\section*{Remote gate roughness: dropping the perfect-conductor assumption}

The ideal-metal formula for remote roughness makes the gate an equipotential right up to its surface. I want the first correction when the field enters the metal over a screening length $\lambda$.

\subsection*{Where the assumption enters}

I put the flat Si/oxide interface at $z=0$ and the gate surface at $z=t+D_q\cos qx$, with $q>0$ and $|qD_q|\ll1$. The gate is biased positive, and the mean oxide field has magnitude $F$, so $\phi_0'=F$ in the oxide. Silicon fills $z<0$ as a dielectric whose carriers do not respond. The roughness potential is $\phi_1(z)\cos qx$, where
\begin{equation}
\phi_1=\begin{cases}A\,e^{qz}, & z<0,\\ A\,(\cosh qz+r\sinh qz), & 0<z<t,\end{cases}
\qquad r=\frac{\epsilon_s}{\epsilon_{ox}} .
\end{equation}
This satisfies Laplace's equation and both matching conditions at $z=0$. One condition remains, at the gate. For an ideal metal the total potential is constant on the displaced surface, so $\phi_1(t)=-FD_q$. This is where the assumption enters. The electron energy amplitude at the channel surface, $U=-eA$, is then
\begin{equation}
U_0=\frac{eFD_q}{C},\qquad C=\cosh qt+r\sinh qt .
\end{equation}

\subsection*{Letting the field into the gate}

I now take a linear Thomas--Fermi metal, $\nabla^2\phi=\phi/\lambda^2$, with background permittivity $\epsilon_m$ and $\phi=0$ deep inside. With $n$ the distance into the metal along the normal, $\phi=\phi_s e^{-n/\lambda}$ to leading order in $\lambda$. Curvature and in-plane derivatives change this profile by relative order $\lambda$ or higher. Since $\phi_s$ is itself of order $\lambda$, they enter at order $\lambda^2$. Continuity of normal displacement gives, on the oxide side,
\begin{equation}
\phi+\ell\,\partial_n\phi=0,\qquad \ell=\frac{\epsilon_{ox}}{\epsilon_m}\lambda .
\end{equation}
I hold $F$ fixed and expand to first order in $D_q$. Because $\phi_0''=0$ in the oxide and the tilt of the normal contributes at second order,
\begin{equation}
\phi_1(t)+\ell\,\phi_1'(t)=-FD_q .
\end{equation}
Inserting the oxide solution, with $S=\sinh qt+r\cosh qt$, and expanding in $\ell$, I get
\begin{equation}
U=\frac{eFD_q}{C+q\ell S}+O(\lambda^2)
=U_0\left(1-q\ell\,\frac{S}{C}\right)+O(\lambda^2).
\end{equation}
Since $\partial C/\partial t=qS$, the correction is the one I would get by replacing $t$ with $t+\ell$ in the ideal formula. Also, $\partial(S/C)/\partial t=q(1-r^2)/C^2$, so for $r>1$ the fractional correction grows as the oxide is thinned at fixed $q$.

\subsection*{Size for a model-metal/oxide/Si stack}

I take $t=$ 1.5 nm, $F=$ 6 MV/cm and $\epsilon_s=$ 11.7 (compiled value, Ioffe Institute, 300 K). The rest is assumed: $\epsilon_{ox}=$ 3.9 for the oxide, $\lambda=$ 0.05 nm and $\epsilon_m=$ 1 for the model metal, and a roughness component with $q=$ 0.5 nm$^{-1}$ and $D_q=$ 0.2 nm. Here $q\lambda=$ 0.025 and $qD_q=$ 0.10.

The ideal gate gives $U_0=$ 31.9 meV. The added thickness is $\ell=$ 0.195 nm, and the first correction is
\begin{equation}
\frac{U-U_0}{U_0}\simeq-q\ell\,\frac{S}{C},
\end{equation}
which equals −12.2 \%, or −3.89 meV. The corrected amplitude is 28.0 meV. These numbers belong to the model metal, and the correction scales linearly with the assumed $\lambda/\epsilon_m$.

At each of the three wavenumbers, the fractional reduction of the amplitude grows as the oxide is thinned. The curves show $q\ell S/C$, the first-order value of $(U_0-U)/U_0$, against $t$, with $\ell=$ 0.195 nm and $r=$ 3.0 held fixed. At a given thickness, the component with the larger $q$ is reduced by the larger fraction.

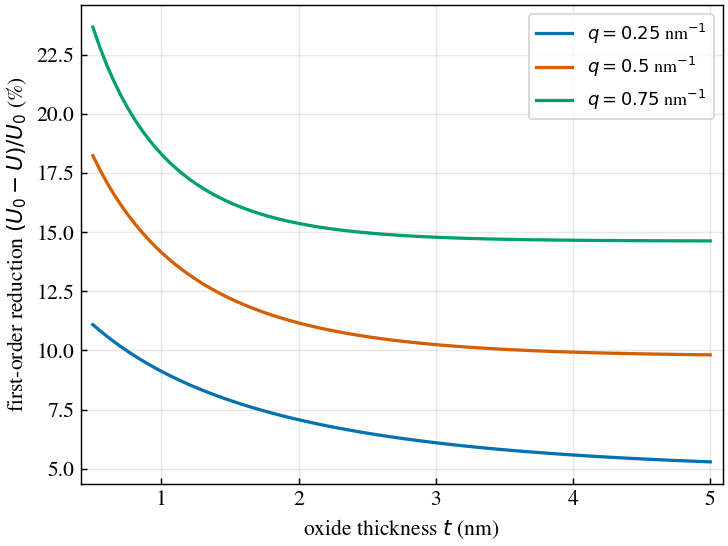

